# Repeated half-select pulses: a wrong time constant and its repair

**Note 1, at the premises.** A half-select pulse raises the word line of an SRAM cell whose bit lines are left precharged. Take a cell whose node Q, of capacitance $C$, stores a high level, and define the displacement $x=V_{DD}-V_Q$, positive towards a flip. The model has four premises.

- Between pulses the opposite node is at ground, so the pull-up of Q is on and the pull-down of Q is off. Leakage is set to zero.
- A conducting transistor is a linear resistor, $R_p$ for a pull-up and $R_n$ for a pull-down. A defect adds $R_d$ in series with the pull-up of Q.
- Pulses are instantaneous and arrive with period $P$. Each removes a net charge $Cd$ from Q, whatever the value of $x$, and so adds $d$ to $x$.
- The cell starts at $x=0$ and flips when $x$ reaches a fixed basin edge $x_s>d$.

The assumed parameters are $C$ = 1 fF, $R_n$ = 5 kΩ, $R_p$ = 20 kΩ, $R_d$ = 5 MΩ, $d$ = 80 mV and $x_s$ = 300 mV. The period is $P$ = 1 ns. All numbers below belong to this model cell.

**Note 2, at the wrong attempt.** *The following argument is wrong, and so is its conclusion.*

(W1) The cell is restored by its strongest transistor, the pull-down, so it relaxes with $\tau_n=R_nC$ = 5 ps.

(W2) Earlier displacements shrink by $e^{-P/\tau_n}$ per period, so the peaks tend to $d/(1-e^{-P/\tau_n})$ = 80 mV.

(W3) This limit stays below $x_s$ for periods longer than $-\tau_n\ln(1-d/x_s)$ = 1.55 ps. At 1 ns the cell therefore survives any number of pulses. **(Wrong.)**

**Note 3, at the symptom.** The answer does not contain $R_d$. It would declare the cell safe even with the pull-up path cut, $R_d\to\infty$. In that case nothing returns charge to Q, the displacement after $n$ pulses is $nd$, and the edge is reached at pulse 4.

Charge balance exposes the fault at the actual $R_d$ too. A periodic state needs the charge $Cd$ replaced in each period, a mean current $Cd/P$ = 80 nA. If $x$ never exceeds the peak claimed in (W2), the path $R_p+R_d$ carries at most 15.9 nA. The claimed state needs more current than its supply path can deliver.

**Note 4, at the faulty line.** The fault is (W1); the later lines inherit it. A node below $V_{DD}$ recovers by receiving charge from the supply. The pull-down of Q is off, and if it were on it would remove charge. The conducting pull-down belongs to the opposite node, so $R_n$ does not enter the current balance at Q.

**Note 5, at the mended derivation.** Between pulses, Kirchhoff's current law at Q reads $C\,dV_Q/dt=(V_{DD}-V_Q)/(R_p+R_d)$. In terms of $x$,

$$\dot x=-\frac{x}{\tau},\qquad \tau=(R_p+R_d)\,C .$$

One period therefore multiplies $x$ by $a=e^{-P/\tau}$, with $0<a<1$. Let $x_n$ be the displacement just after pulse $n$. Since $x$ falls between pulses, these peaks decide whether the edge is reached. They obey $x_1=d$ and $x_{n+1}=ax_n+d$, so

$$x_n=d\sum_{k=0}^{n-1}a^k=d\,\frac{1-a^n}{1-a},\qquad x_\infty=\frac{d}{1-e^{-P/\tau}} .$$

The peaks rise strictly and stay below $x_\infty$. The edge is thus never reached if and only if $x_\infty\le x_s$, that is $a\le 1-d/x_s$, or

$$\boxed{P\ge P_c=-\tau\ln\!\left(1-\frac{d}{x_s}\right)}$$

The premise $x_s>d$ makes $P_c$ finite and positive. For $P<P_c$, solving $x_\infty(1-a^n)\ge x_s$ gives the pulse that flips the cell:

$$N=\left\lceil-\frac{\tau}{P}\ln\!\left(1-\frac{x_s}{x_\infty}\right)\right\rceil ,$$

where the brackets mean rounding up to an integer.

**Note 6, at the check.** Both symptoms disappear. As $R_d\to\infty$, $a\to1$ and $x_n\to nd$. In the periodic state of the linear recurrence, the charge supplied per period is

$$\int_0^P\frac{x_\infty e^{-t/\tau}}{R_p+R_d}\,dt=Cx_\infty(1-a)=Cd ,$$

which equals the charge removed by one pulse.

**Note 7, at the size of the error.**

| Quantity | Wrong | Mended |
|---|---|---|
| Time constant | 5 ps | 5.02 ns |
| Limit of the peaks | 80 mV | 443 mV |
| Shortest safe period | 1.55 ps | 1.56 ns |
| Verdict at 1 ns | survives | flips |

The mended limit lies beyond the edge, so the sequence ends before approaching it. Pulse 5 leaves 279 mV, and pulse 6 gives 309 mV and flips the cell.

Because $P_c$ is proportional to the time constant, the slip understates it by the factor $(R_p+R_d)/R_n$ = 1004, an error on the unsafe side. Without the defect the factor is $R_p/R_n$ = 4, but both time constants then give the verdict "survives" at this period, so a check on the defect-free cell would miss the slip.

Solving $P\ge P_c$ for the defect resistance gives

$$R_d\le\frac{P}{-C\ln(1-d/x_s)}-R_p .$$

The model cell tolerates at most 3.20 MΩ at this period, whereas the wrong attempt sets no limit.

How closely may the pulses follow one another for a given defect? The plot shows the shortest safe period against $R_d$, with $C$, $R_n$, $R_p$, $d$ and $x_s$ at their assumed values; the cell survives on and above the mended curve and flips below it. That curve grows almost in proportion to $R_d$ once $R_d\gg R_p$ and crosses the applied period of 1 ns at 3.20 MΩ, while the wrong result stays at 1.55 ps for every defect.

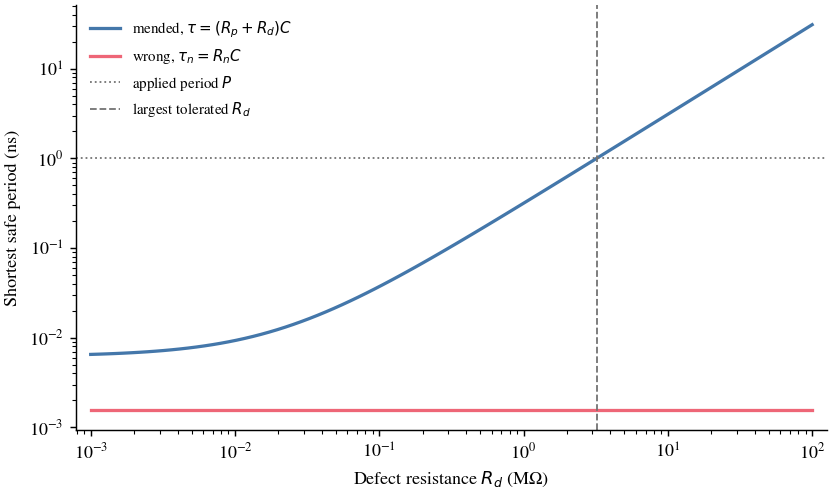

